# How far can the small-angle barrier formula be used?

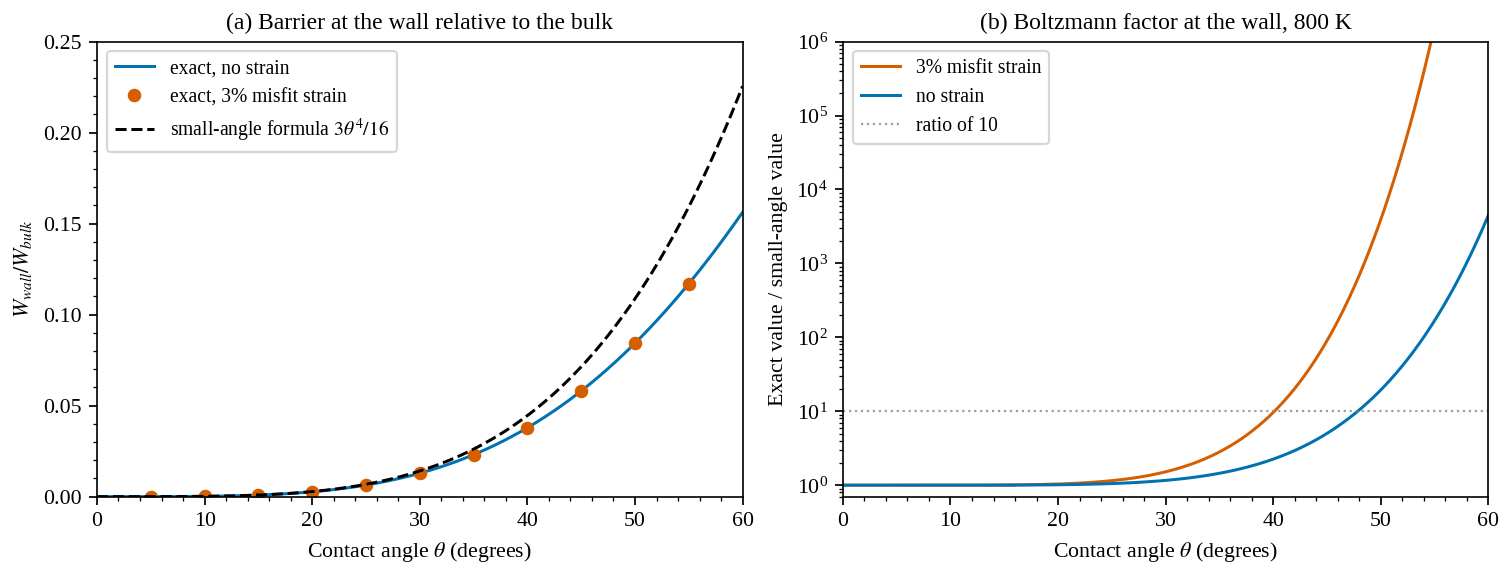

When an amorphous oxide film crystallizes, a nucleus that sits on a flat electrode has a lower barrier than one inside the film. If the nucleus is a spherical cap with contact angle $\theta$, measured through the crystal, the ratio of the two barriers is

$$\frac{W_{wall}}{W_{bulk}}=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}\approx\frac{3\theta^4}{16},$$

with $\theta$ in radians in the last form. Panel (b) shows what the short form does to the Boltzmann factor $\exp(-W_{wall}/k_BT)$ at 800 K, where $k_BT=0.069$ eV.

The energies are round, assumed values for a film resembling hafnia. They give $W_{bulk}=8.4$ eV without strain. A 3% misfit strain raises this to 23.4 eV, if nuclei at the wall and in the bulk carry the same strain energy per volume.

## Question

Suppose an error of a factor of ten in the Boltzmann factor is acceptable. The largest usable angle for the unstrained film is then where the blue curve in panel (b) meets the dotted line. What happens to this limit when the strain makes the bulk barrier 2.8 times as high?

**A.** It stays the same, because strain leaves the ratio $W_{wall}/W_{bulk}$ unchanged.

**B.** It falls by less than ten degrees, because the error of the formula grows very steeply with angle.

**C.** It falls to a little over a third of its value, because the tolerable error in the ratio shrinks by a factor of 2.8.

**D.** It rises, because a given error matters less when the barrier is higher.

## Answer: B

The Boltzmann factor responds to the error in electronvolts, which is the gap between the dashed and blue curves in panel (a) multiplied by $W_{bulk}$. At 40° this gap is about 0.0067:

- **No strain:** $0.0067\times8.4=0.056$ eV, or $0.81\,k_BT$, which is a factor of about 2.3.
- **3% strain:** $0.0067\times23.4=0.157$ eV, or $2.3\,k_BT$, which is a factor of just under ten.

So the strained film has reached its limit near 40°, while the unstrained one still has room.

That room is small because the leading error of the short form is $\theta^6/16$. A barrier 2.8 times as high therefore lowers the limiting angle only by a factor of $2.8^{1/6}\approx1.19$. Read the angle where the blue curve crosses the dotted line, divide it by 1.19, and you land close to the orange crossing.

## Why the others fail

**A.** The premise is right: the orange points in panel (a) lie on the blue curve. But an equal error in the ratio becomes a larger error in energy when the bulk barrier is higher, and panel (b) has two separate curves for this reason.

**C.** The tolerable gap does shrink by 2.8, but the angle would follow in proportion only if the gap grew linearly with $\theta$. At a third of the blue crossing angle, the orange curve is still flat at 1.

**D.** A given error in electronvolts is a smaller fraction of a higher barrier, but the Boltzmann factor depends on the error divided by $k_BT$, not on that fraction. At a given angle, strain makes this error 2.8 times as large, so the orange curve reaches the dotted line first.

## The range to use

For a Boltzmann factor within a factor of ten at 800 K, $3\theta^4/16$ serves up to about 40° in both films, and up to the blue crossing if there is no strain. Beyond the limit it overestimates the barrier and makes nucleation at the wall look much too rare.

This range measures agreement with the spherical-cap model. At 40° the unstrained critical cap is only 0.23 nm high, less than a unit cell, so there the model itself is more doubtful than the short formula.